The cooling curve behind the cube-root law for dendrite arm spacing

In the model of curvature-driven dissolution, the secondary arm spacing λ₂ of tin dendrites in a freezing solder ball obeys

λ₂³ = B M t_f,   M = ΓD ln(C_E/C₀) / [|m|(1−k)(C_E − C₀)].   (1)

Here C₀ is the solute mass fraction of the alloy, C_E > C₀ that of the eutectic liquid, m < 0 the liquidus slope, k < 1 the partition coefficient, D the solute diffusivity in the liquid, Γ the Gibbs–Thomson coefficient and B a geometric constant. The local freezing time t_f runs from the liquidus temperature to the eutectic temperature. The logarithm in M rests on the assumption that the temperature falls at a constant rate during t_f. We locate that step and replace it by a heat balance that includes the latent heat.

Where the assumption enters

Take m, k, D and Γ constant and the two phases equally dense. Let solid appear at the liquidus without undercooling, and let the interfaces be in local equilibrium. At temperature T, the liquid next to a cylindrical arm of radius r then has a concentration C_r given by

T = T_m − |m|C_r − Γ/r,

where T_m is the melting point of the pure solvent. The capillary shift of concentration is taken to be small compared with the concentration C of the liquid between the arms, so that T = T_m − |m|C.

Let thin arms of radius r alternate with thick arms of radius R at spacing λ. The liquid at a thin arm is poorer in solute than that at a thick arm by (Γ/|m|)(1/r − 1/R). Solute therefore diffuses toward the thin arm and dissolves it. We treat the diffusion as quasi-steady and one-dimensional over a distance d, hold R fixed, assign the dissolving solid the concentration kC, and attribute the whole change of r to this exchange. The solute balance at the thin arm is

(1−k) C dr/dt = −[ΓD/(|m|d)] (1/r − 1/R).   (2)

The thermal history enters through C(t), and it can be absorbed in a variable with the dimension of a volume,

s(t) = {ΓD/[|m|(1−k)]} ∫₀ᵗ dt′/C(t′).   (3)

Equation (2) becomes dr/ds = −(1/r − 1/R)/d. Integrating from an initial radius ρR, with ρ < 1, down to zero shows that the thin arm vanishes after an interval

Δs = d R² [−ln(1−ρ) − ρ].

Now suppose that each generation of arms is geometrically similar to the last, with R = aλ, d = bλ and fixed a, b and ρ. Then Δs = gλ³, where g = a²b[−ln(1−ρ) − ρ]. The loss of every second arm doubles the spacing and so raises λ³ by 7λ³ = (7/g)Δs. We add the generations, interpolate linearly in s between doublings, and take the cube of the initial spacing to be small compared with λ₂³. The result is λ₂³ = B s(t_f), with B = 7/g. In terms of x = C/C₀, which runs from 1 to X = C_E/C₀,

λ₂³ = B ΓD t_f ⟨1/x⟩ / [|m|(1−k)C₀],   (4)

where the brackets denote the time average over t_f.

No cooling curve has been specified so far. If the cooling rate is constant, x is linear in time, dt/t_f = dx/(X−1), and

⟨1/x⟩₀ = ln X/(X−1).   (5)

Inserting (5) in (4) gives (1). The assumption thus enters at one place: it gives equal time to equal intervals of liquid concentration. For any other cooling curve,

λ₂³ = B M t_f Φ,   Φ = ⟨1/x⟩/⟨1/x⟩₀.   (6)

The correction from latent heat

Let the ball have a uniform temperature and lose heat at a constant rate q per unit mass. Let both phases have the same constant specific heat c, and let L be the latent heat per unit mass. With f the solid fraction,

q dt = −c dT + L df = c|m|C₀ dx + L df.   (7)

For L = 0 this is cooling at a constant rate, the case of (1).

To find f(x), take the liquid as well mixed and allow no diffusion in the solid. The solute rejected by new solid enriches the remaining liquid, (1−k)C df = (1−f) dC, which integrates to the Scheil relation

f = 1 − x^(−p),   p = 1/(1−k).

The solid fraction on reaching the eutectic is f_E = 1 − X^(−p), and the freezing range is ΔT = |m|(C_E − C₀). Equation (7) then gives the freezing time and the cooling rate:

q t_f = cΔT + L f_E,

−dT/dt = q / [c + L p x^(−p−1)/(|m|C₀)].   (8)

Cooling is slowest at the liquidus, x = 1, and speeds up toward the eutectic.

Dividing (7) by x and integrating from 1 to X yields

q t_f ⟨1/x⟩ = cΔT ln X/(X−1) + L p [1 − X^(−p−1)]/(p+1).

Introduce the latent share of the heat removed during t_f,

θ = L f_E/(cΔT + L f_E).

Division by q t_f and by (5) gives

Φ = 1 + θ(Φ_L − 1),   (9)

Φ_L = p(X−1)[1 − X^(−p−1)] / {(p+1)[1 − X^(−p)] ln X}.   (10)

The constant-rate law is the term of order zero in θ. Because (9) is linear in θ, the first correction to λ₂³ is also the whole correction under the premises of (4), (7) and the Scheil relation, and it applies up to θ = 1.

To find its sign, put y = ln X and S(z) = (sinh z)/z. Writing each difference of exponentials in (10) as a hyperbolic sine gives

Φ_L = S(y/2) S((p+1)y/2) / S(py/2).

For z > 0 the function S exceeds 1 and increases, so Φ_L > 1. At equal t_f, latent heat coarsens the structure. By (8) it holds the ball longer at low C, and by (2) that is where a given solute flux dissolves the most solid.

For a narrow concentration range, the expansion ln S = z²/6 + O(z⁴) gives Φ_L = 1 + (p+1)y²/12 + O(y⁴). If λ₂⁰ denotes the spacing from (1) at the same t_f, then

λ₂/λ₂⁰ = Φ^(1/3) = 1 + θ(p+1)(ln X)²/36 + O(y⁴).   (11)

The factor Φ contains none of B, Γ, D and q. Changing the strength of the quench therefore leaves the relative correction unchanged, and the spacing remains proportional to the cube root of t_f.

Size of the correction in a quenched ball

Consider a Sn–0.3Cu ball, with C₀ = 0.3 wt% copper, quenched through its freezing range in t_f = 0.1 s. We represent it by a model alloy with the following assumed parameters, and the results are those of this model:

C_E = 0.9 wt%, |m| = 5 K per wt%, k = 0.01;
L = 60000 J/kg, c = 250 J/(kg K);
D = 3 × 10⁻⁹ m²/s, Γ = 10⁻⁷ K m;
a = 0.5, b = 1, ρ = 0.5.

These give B = 145 and M = 1.11 × 10⁻¹⁶ m³/s, so that (1) predicts λ₂⁰ = 11.7 μm.

The freezing range is ΔT = 3.0 K, with X = 3.0 and f_E = 0.670. The sensible heat cΔT is 750 J/kg and the latent heat L f_E is 4.02 × 10⁴ J/kg, so θ = 0.982. The cooling curve is far from straight: by (8) the rate rises from 10.1 K/s at the liquidus to 87.4 K/s at the eutectic, around a mean of 30 K/s.

Equations (9) and (10) give Φ_L = 1.215 and Φ = 1.211. The corrected spacing is λ₂ = 12.5 μm, an increase of 6.58%. The leading term of (11) gives 6.62%. A cooling rate that changes by a factor of 8.7 during freezing thus moves the spacing by less than a tenth, because the history enters through an average of 1/x and the spacing through the cube root of that average.

The increase in spacing at equal t_f, λ₂/λ₂⁰ − 1, is plotted against C₀ with C_E = 0.9 wt% and the other parameters of the model alloy held fixed, together with the smaller increase that a latent share θ = 1/2 would give. The correction vanishes as C₀ approaches C_E and grows with dilution, from 6.58% for the ball considered here to well over a tenth for the leanest alloys shown. The leading term of (11) follows the full result for the model alloy closely over the whole range, even where ln X is not small.

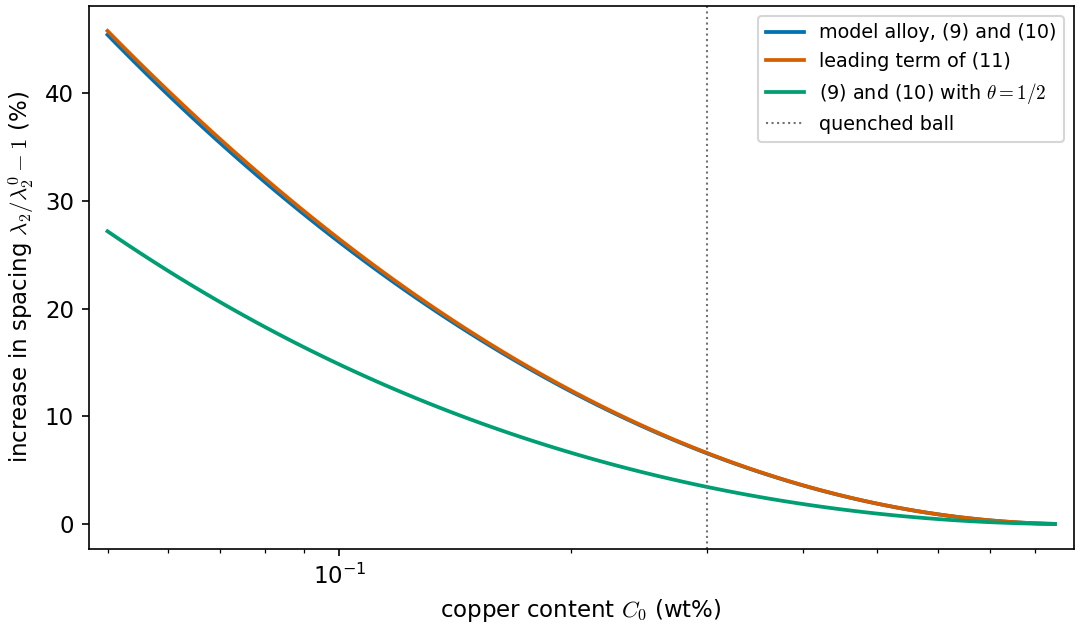

The heat balance also separates two times that coincide when the temperature falls without pause. Let the remaining liquid freeze at the eutectic temperature with the same L. It then produces an arrest of duration t_E = L(1−f_E)/q, and the ball is fully solid after t_b = t_f + t_E, where

t_f/t_b = (cΔT + L f_E)/(cΔT + L) = 0.674.

If the quench time of 0.1 s is t_b, then t_f is 0.0674 s. Arms enclosed by eutectic at the start of the arrest have a spacing (Φ t_f/t_b)^(1/3) = 0.935 times the value λ₂⁰ found above. Arms that stay in liquid until the end of the arrest continue to coarsen according to (3) at C = C_E, which adds (t_E/t_b)(X−1)/(X ln X) under the cube root and raises the ratio to 1.005. For a ball that freezes completely in 0.1 s, the model spacing therefore lies between 11.0 and 11.8 μm, according to when the eutectic reaches the arms.